# Minimum area of an antenna protection diode

A conductor that is exposed to a plasma and wired to a transistor gate is called an antenna. The charge it collects can leave through the gate oxide or through a protection diode in parallel with the oxide. We derive the smallest diode area that keeps the gate voltage at or below a chosen limit $V_{\max}$, and evaluate it for a model p⁺/n-well diode during O₂ ashing.

## 1. Circuit, signs and premises

The antenna (exposed area $A_{\rm ant}$), the gate (area $A_g$) and the p⁺ side of the diode (area $A_d$) form one electrical node. The n-well is both the body of the transistor and the n side of the diode. We put the well at zero potential, call the node potential $\phi$, and define

$$V=-\phi .$$

Thus $V>0$ means that the gate is negative with respect to the well and that the diode is reverse-biased. The limit $V_{\max}>0$ refers to this polarity. The elementary charge is $q>0$, Boltzmann's constant is $k$, the wafer temperature is $T$, and $V_T=kT/q$.

Three current densities act on the node:

- $J_p(V)$ is the net negative charge that the plasma delivers per unit time and unit antenna area.
- $J_{\rm ox}(V)$ is the negative charge removed through the oxide per unit time and unit gate area.
- $J_d(V)$ is the negative charge removed through the diode per unit time and unit diode area.

The circuit premises are the following.

1. The node is an equipotential. The well is tied to the p-type substrate without resistance, and the substrate potential is set by the wafer as a whole, independently of this one antenna.
2. The plasma, its light and the wafer temperature are constant in time. The node starts at $V=0$, and the limit has to hold for an exposure of any length.
3. Each current is an area times a current density that does not depend on any of the three areas. Edge currents are left out.
4. Over the voltages considered, $J_{\rm ox}$ and $J_d$ are continuously differentiable and do not decrease with $V$. The differential capacitance $C(V)$ of the node is positive and continuously differentiable.

## 2. Current from the plasma

The model plasma contains Maxwellian electrons of mass $m_e$ and temperature $T_e$, and cold, singly charged positive ions of mass $M$. Its sheath is steady, planar and collisionless. At the sheath edge both species have density $n_s$, and the potential is $\phi_s$. We write $V_e=kT_e/q$.

The ions enter the sheath at the Bohm speed $\sqrt{kT_e/M}$. For $\phi<\phi_s$ all of them reach the antenna, so their current density is

$$J_i=qn_s\sqrt{\frac{kT_e}{M}} . \tag{1}$$

An electron reaches the antenna if its velocity $v$ towards the surface exceeds $v_0$, where $m_ev_0^2/2=q(\phi_s-\phi)$. Integrating the flux over the Maxwell distribution gives

$$J_e=qn_s\int_{v_0}^{\infty}v\sqrt{\frac{m_e}{2\pi kT_e}}\,e^{-m_ev^2/2kT_e}\,dv=qn_s\sqrt{\frac{kT_e}{2\pi m_e}}\;e^{-(\phi_s-\phi)/V_e}. \tag{2}$$

The local floating potential $\phi_f$ is the potential at which $J_e=J_i$. Equating (1) and (2) and taking the logarithm gives

$$\Delta\equiv\phi_s-\phi_f=\frac{V_e}{2}\ln\frac{M}{2\pi m_e}. \tag{3}$$

We describe the non-uniformity of the plasma by one parameter, $V_0=-\phi_f$, the amount by which the local floating potential lies below the substrate potential. We require $0<V_0<\Delta$. The second inequality is equivalent to $\phi_s>0$, so the sheath repels electrons at every $V\ge0$ and (2) applies there.

Dividing (2) by its value at $\phi_f$ gives $J_e/J_i=e^{(\phi-\phi_f)/V_e}$. Since $\phi-\phi_f=V_0-V$, the net current density $J_e-J_i$ is

$$J_p(V)=J_i\left[e^{(V_0-V)/V_e}-1\right]. \tag{4}$$

This function decreases strictly with $V$ and vanishes at $V=V_0$. The plasma therefore supplies less current as the gate charges.

## 3. Charge balance and the area condition

Conservation of charge on the node, with premise 3, reads

$$C(V)\frac{dV}{dt}=F(V),\qquad F(V)=A_{\rm ant}J_p(V)-A_gJ_{\rm ox}(V)-A_dJ_d(V). \tag{5}$$

The first term of $F$ decreases strictly by (4), and the two subtracted terms do not decrease by premise 4. Hence $F$ decreases strictly. Because $F/C$ is continuously differentiable, the uniqueness theorem for ordinary differential equations applies to (5). There are three cases.

**Case $F(V_{\max})<0$.** The voltage starts below $V_{\max}$, so at a first arrival at $V_{\max}$ it would need $dV/dt\ge0$. Equation (5) gives $dV/dt<0$ at that voltage. The limit is therefore not reached.

**Case $F(V_{\max})=0$.** The constant function $V=V_{\max}$ solves (5). By uniqueness, the solution that starts at zero cannot meet it in a finite time, and so it stays below the limit.

**Case $F(V_{\max})>0$.** Since $F$ decreases, $F(V)\ge F(V_{\max})>0$ throughout $0\le V\le V_{\max}$. Separating the variables in (5) shows that the limit is reached at the finite time

$$t^*=\int_0^{V_{\max}}\frac{C(V)}{F(V)}\,dV\le\frac{C_{\max}V_{\max}}{F(V_{\max})},$$

where $C_{\max}$ is the largest capacitance on the interval. At that moment $dV/dt>0$, so any longer exposure carries the gate past the limit.

Together the three cases show that $F(V_{\max})\le0$ is necessary and sufficient for protection. Written out, the condition is

$$A_dJ_d(V_{\max})\ge A_{\rm ant}J_p(V_{\max})-A_gJ_{\rm ox}(V_{\max}).$$

Section 4 shows that $J_d(V_{\max})>0$, so division by it preserves the inequality. An area cannot be negative, and the result is

$$\boxed{A_d\ge A_{d,\min}=\max\left\{0,\;\frac{A_{\rm ant}J_p(V_{\max})-A_gJ_{\rm ox}(V_{\max})}{J_d(V_{\max})}\right\}} \tag{6}$$

All three current densities, including that of the plasma, are evaluated at $V_{\max}$. The capacitance sets the charging time but does not enter (6). If $V_0\le V_{\max}$, then $J_p(V_{\max})\le0$ and no diode is needed. Replacing $J_p(V_{\max})$ by the larger value $J_p(0)$ gives an area that is sufficient but can exceed the minimum.

If $F(0)>0$ and $F$ has a zero at a positive voltage $V_s$, that zero is unique because $F$ decreases strictly. The voltage then rises towards $V_s$ without crossing it, so $V_s$ is the steady gate voltage. When $A_d=A_{d,\min}>0$, we have $F(V_{\max})=0$ and hence $V_s=V_{\max}$.

## 4. Reverse current of the diode

### Junction model

We treat the junction as planar, abrupt and one-sided, with acceptor density $N_A$ much larger than the well's donor density $N_D$. The depth $x$ runs from the junction at $x=0$ into the well. The depletion layer occupies $0<x<W$, and the neutral well occupies $W<x<d$, with thickness $H=d-W$. At $x=d$ the depletion layer of the well–substrate junction begins. The p⁺ layer is taken to contribute no generation or diffusion current.

The dopants are fully ionised and the carriers obey Boltzmann statistics. For a constant band gap $E_g$ and parabolic bands, the intrinsic density is

$$n_i=N_0\left(\frac{T}{T_0}\right)^{3/2}e^{-E_g/2kT}, \tag{7}$$

where $N_0$ is the geometric mean of the two effective densities of states at a reference temperature $T_0$. We require $n_i\ll N_D$, so the law of mass action gives the equilibrium hole density in the well as $p_0=n_i^2/N_D$. The built-in voltage is $V_{bi}=V_T\ln(N_AN_D/n_i^2)$.

In the depletion approximation, Gauss's law gives a field of magnitude $qN_D(W-x)/\varepsilon_s$, where $\varepsilon_s$ is the permittivity of the semiconductor. Its integral over the layer, $qN_DW^2/2\varepsilon_s$, equals $V_{bi}+V$. Therefore

$$W=\sqrt{\frac{2\varepsilon_s(V_{bi}+V)}{qN_D}}. \tag{8}$$

The field peaks at $x=0$ with the value $qN_DW/\varepsilon_s$. In the model there is no impact ionisation while this peak stays below an onset field $E_{\rm av}$. By (8), the diode is then free of avalanche multiplication for

$$V<V_{\rm av}=\frac{\varepsilon_sE_{\rm av}^2}{2qN_D}-V_{bi}. \tag{9}$$

We calculate the current for $V_T\ll V<V_{\rm av}$ and $W<d$, and set the free-carrier densities in the depletion layer to zero.

The plasma light is represented by a photon flux $\Phi$ arriving at $x=0$ and a single absorption coefficient $\alpha$. Each absorbed photon creates one electron–hole pair, so the Beer–Lambert law gives the generation rate $\alpha\Phi e^{-\alpha x}$ per unit volume.

### Depletion layer

For recombination centres at the intrinsic level, with equal electron and hole lifetimes $\tau$, the Shockley–Read–Hall net generation rate is

$$G=\frac{n_i^2-np}{\tau\,(n+p+2n_i)},$$

where $n$ and $p$ are the electron and hole densities. With $n=p=0$ this becomes $n_i/2\tau$. The field sends the hole of each thermal or optical pair to the p⁺ side, where it cancels one electron charge on the node. The layer thus contributes

$$J_{\rm dep}=q\int_0^W\left(\frac{n_i}{2\tau}+\alpha\Phi e^{-\alpha x}\right)dx=\frac{qn_iW}{2\tau}+q\Phi\left(1-e^{-\alpha W}\right). \tag{10}$$

### Neutral well

In the neutral layer we assume low injection and steady hole diffusion with coefficient $D_p$, and we leave out thermal generation and recombination. The continuity equation is then

$$D_p\,p''+\alpha\Phi e^{-\alpha x}=0 .$$

The reverse-biased junction imposes $p(W)=0$. The well–substrate junction is at zero bias by premise 1 and imposes $p(d)=p_0$. Integrating twice and fixing the two constants from these conditions gives

$$p(x)=p_0\frac{x-W}{H}+\frac{\Phi}{\alpha D_p}\left[e^{-\alpha W}\frac{d-x}{H}+e^{-\alpha d}\frac{x-W}{H}-e^{-\alpha x}\right].$$

By Fick's law the hole flux into the depletion layer is $D_p\,p'(W)$. The neutral layer therefore contributes

$$J_{\rm neu}=\frac{qD_pp_0}{H}+q\Phi\left[e^{-\alpha W}-\frac{e^{-\alpha W}-e^{-\alpha d}}{\alpha H}\right]. \tag{11}$$

### Total

When (10) and (11) are added, the terms $\mp q\Phi e^{-\alpha W}$ cancel:

$$J_d(V)=\underbrace{\frac{qD_pn_i^2}{N_DH}}_{J_{\rm diff}}+\underbrace{\frac{qn_iW}{2\tau}}_{J_{\rm gen}}+\underbrace{q\Phi\eta}_{J_{\rm ph}},\qquad \eta=1-\frac{e^{-\alpha W}-e^{-\alpha d}}{\alpha H}. \tag{12}$$

The first two terms are the thermal leakage, and the third is the photocurrent. The fraction subtracted in $\eta$ is the mean of $e^{-\alpha x}$ over the neutral layer, so the collection efficiency $\eta$ lies between 0 and 1. It follows that $J_d>0$.

Raising $V$ widens the depletion layer and thins the neutral layer, which increases $J_{\rm gen}$ and $J_{\rm diff}$. It also removes the brightest part of the neutral layer from the mean, which increases $\eta$. Equation (12) thus agrees with premise 4.

## 5. Oxide current and allowed antenna area

We take the whole voltage $V$ to fall across the oxide of thickness $t_{\rm ox}$, setting the flat-band voltage and the band bending under the gate to zero. The model oxide conducts according to the Fowler–Nordheim form

$$J_{\rm ox}=aE^2e^{-b/E},\qquad E=V/t_{\rm ox}>0, \tag{13}$$

with positive constants $a$ and $b$. Its derivative, $dJ_{\rm ox}/dE=a(2E+b)e^{-b/E}$, is positive, again in agreement with premise 4.

For $V_{\max}<V_0$ we have $J_p(V_{\max})>0$, so the condition $F(V_{\max})\le0$ can be solved for the antenna area:

$$A_{\rm ant}\le A_0+sA_d,\qquad A_0=A_g\frac{J_{\rm ox}(V_{\max})}{J_p(V_{\max})},\qquad s=\frac{J_d(V_{\max})}{J_p(V_{\max})}. \tag{14}$$

By premise 3, neither $A_0$ nor $s$ depends on $A_d$. At a fixed voltage limit, the allowed antenna area therefore rises linearly with the diode area. The intercept $A_0$ is the antenna area that the gate tolerates without a diode. The slope $s$ is the antenna area gained per unit of diode area.

Equations (6) and (14), evaluated with (4), (12) and (13), hold under premises 1–4 and the plasma, junction and oxide models stated above. Their voltage range is $V_T\ll V_{\max}<V_{\rm av}$, with $W<d$ and $V_{\max}<V_0<\Delta$.

## 6. Numerical illustration: O₂ ashing at 520 K

An antenna of 1000 µm² is connected to a gate of 1 µm², which is to stay at or below $V_{\max}$ = 5 V. The wafer is at 520 K, and the ions are O₂⁺ with a mass of 32 amu. Every entry in the following table is an assumed parameter of a model plasma, semiconductor or oxide, and the results belong to that model.

| Assumed parameter | Value |
|---|---|
| Sheath-edge density $n_s$ | 10⁹ cm⁻³ |
| Electron temperature $kT_e$ | 3 eV |
| Floating-potential offset $V_0$ | 10 V |
| Photon flux $\Phi$ | 10¹⁶ cm⁻² s⁻¹ |
| Absorption coefficient $\alpha$ | 10⁴ cm⁻¹ |
| Band gap $E_g$ | 1.1 eV |
| $N_0$ at $T_0$ = 300 K | 3 × 10¹⁹ cm⁻³ |
| Relative permittivity $\varepsilon_s/\varepsilon_0$ | 12 |
| Acceptor density $N_A$ | 10¹⁹ cm⁻³ |
| Donor density $N_D$ | 5 × 10¹⁶ cm⁻³ |
| Well depth $d$ | 1.5 µm |
| Hole diffusion coefficient $D_p$ | 5 cm²/s |
| Lifetime $\tau$ | 10⁻⁶ s |
| Avalanche onset field $E_{\rm av}$ | 4 × 10⁵ V/cm |
| Oxide thickness $t_{\rm ox}$ | 5 nm |
| Oxide constant $a$ assumed in (13) | 10⁻⁶ A/V² |
| Oxide constant $b$ assumed in (13) | 2.5 × 10⁸ V/cm |

**Plasma.** Equation (3) gives $\Delta$ = 13.7 V, which exceeds $V_0$ as required. Equations (1) and (4) give $J_i$ = 0.0482 mA/cm² and $J_p(V_{\max})$ = 0.207 mA/cm². The antenna thus delivers 2.07 nA at the voltage limit.

**Oxide.** At the limit the oxide field is 1.00 × 10⁷ V/cm. Equation (13) gives $J_{\rm ox}$ = 1.39 mA/cm², so the gate passes 0.0139 nA. The diode has to carry the remaining 2.06 nA.

**Diode.** Equation (7) gives $n_i$ = 3.20 × 10¹⁴ cm⁻³, less than a hundredth of $N_D$, and the built-in voltage is 0.690 V. At the limit $W$ = 0.389 µm, which is less than $d$, and $\eta$ = 0.591. The limit lies between $V_T$ = 0.0448 V and $V_{\rm av}$ = 9.92 V. The terms of (12) are:

| Term | Current density (mA/cm²) |
|---|---|
| Diffusion, $J_{\rm diff}$ | 14.7 |
| Generation, $J_{\rm gen}$ | 0.995 |
| Photocurrent, $J_{\rm ph}$ | 0.946 |
| Total, $J_d(V_{\max})$ | 16.7 |

**Minimum area.** Equation (6) gives

**$A_{d,\min}$ = 12.3 µm².**

Solving $F(V_s)=0$ numerically for four diode areas gives the steady gate voltage and oxide current on both sides of this minimum. All four voltages lie below $V_{\rm av}$.

| $A_d/A_{d,\min}$ | $V_s$ (V) | $J_{\rm ox}(V_s)$ (mA/cm²) |
|---|---|---|
| 0 | 6.01 | 134 |
| 1/2 | 5.74 | 45.9 |
| 1 | 5 | 1.39 |
| 3/2 | 4.08 | 0.00325 |

**Heat and light.** Thermal leakage carries 94 % of the diode current. Shading the diode ($\Phi=0$) therefore raises the minimum area by less than a tenth, to 13.1 µm². Cooling the illuminated wafer to 300 K, with the tabulated parameters held fixed, leaves the photocurrent as the largest term and raises the minimum area to 217 µm².

The split of (12) into thermal leakage and photocurrent gives the minimum area (6) two regimes, shown in the plot against $T$ for $V_{\max}$ = 5 V, with the antenna area, the gate area and the tabulated parameters held fixed. On a cool wafer the photocurrent holds the area near 217 µm², whereas a shaded diode would have to be orders of magnitude larger. The two limiting curves cross where $J_{\rm diff}+J_{\rm gen}=J_{\rm ph}$, and at higher temperatures the minimum area falls steeply and approaches that of the shaded diode.

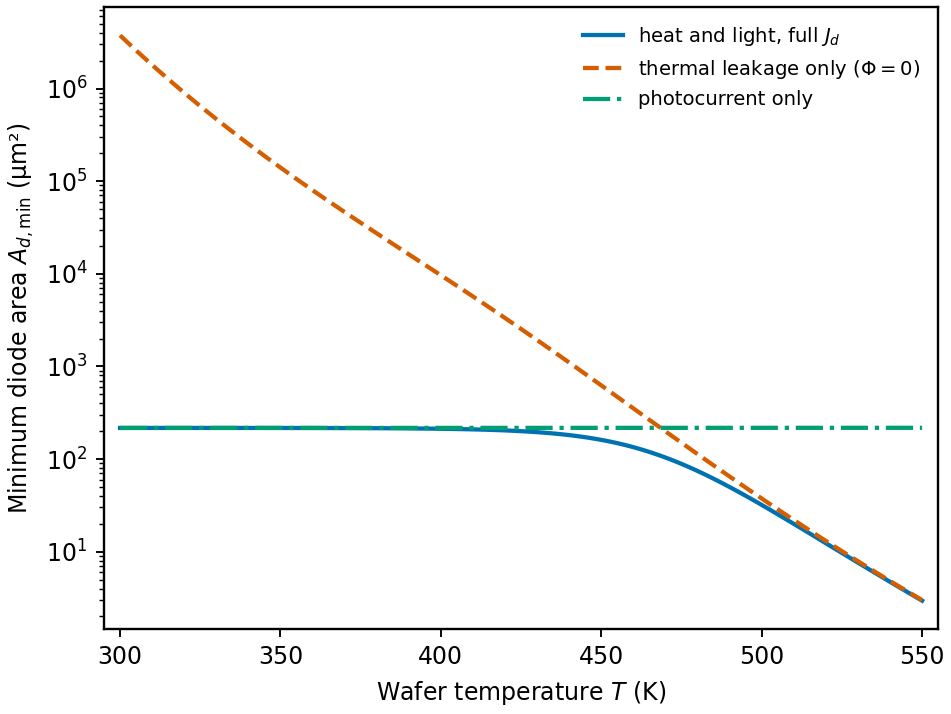

**Allowed antenna area.** At 520 K with the light present, (14) has the intercept $A_0$ = 6.71 µm² and the slope $s$ = 80.6. Each additional square micrometre of diode thus admits 80.6 µm² more antenna, and a diode of 10 µm² protects an antenna of up to 813 µm².